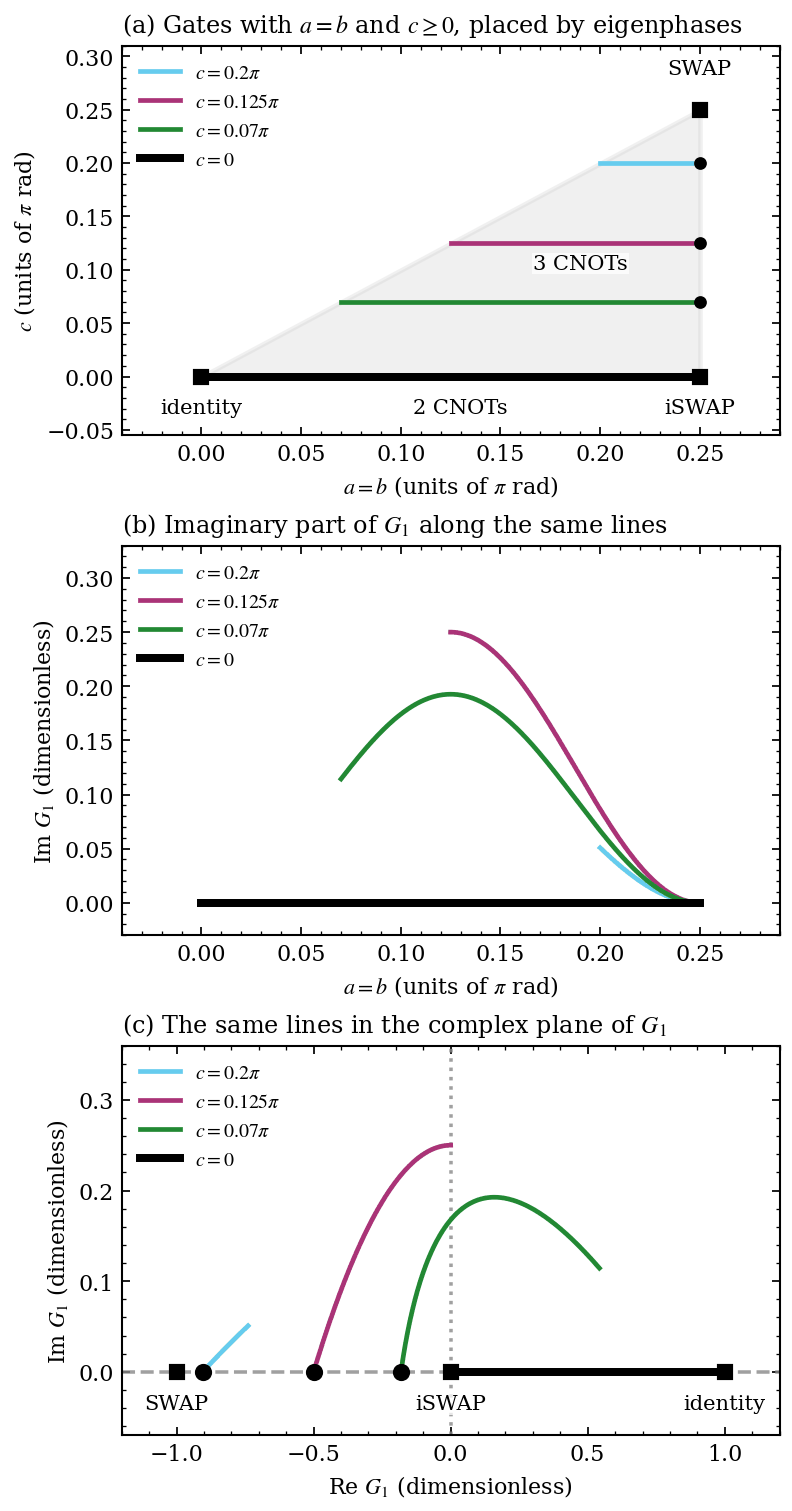

A two-qubit gate $U$ can be characterised in two ways that ignore any one-qubit gates placed before or after it. Both start from $m=M^TM$, where $M$ is the matrix of $U$ in a basis of Bell states with suitably chosen phases. The eigenphases of $m$ give three angles $a,b,c$, the strengths of the $XX$, $YY$ and $ZZ$ couplings in the gate's nonlocal core $e^{i(a\,XX+b\,YY+c\,ZZ)}$. The trace of $m$ gives a single complex number, $G_1=(\mathrm{tr}\,m)^2/(16\det U)$, with no diagonalisation. The figure follows ideal gates with $a=b$ and $c\ge0$, for which

$$G_1=\left(\cos^2 2a\,\cos 2c+i\,\sin^2 2a\,\sin 2c\right)^2 .$$

Follow the magenta line to the right in (a). Its height $c$ stays fixed, while in (b) the imaginary part of $G_1$ sinks to zero. At the edge $a=\pi/4$ the cosine term has vanished, leaving

$$G_1=-\sin^2 2c .$$

The angle has moved into the real part. In (c) the magenta path lands at $-0.5$, so $\sin 2c=\sqrt{0.5}$ and $c=\pi/8$, its height in (a). Now read the landing point of the green path and do the same: a position on the trace axis becomes an angle, which you can check against the green line in (a).

This link carries a cost. With perfect one-qubit gates free and no extra qubits, a gate can be built exactly from at most two CNOTs only if $c=0$. In terms of the trace, $G_1$ must be real *and* nonnegative. Panel (c) shows why both conditions are needed. The right-hand end of the green path has a positive real part, but it floats above the axis; the round dots lie on the axis, but to the left of zero. All of these gates need three CNOTs. The black segment alone meets both conditions.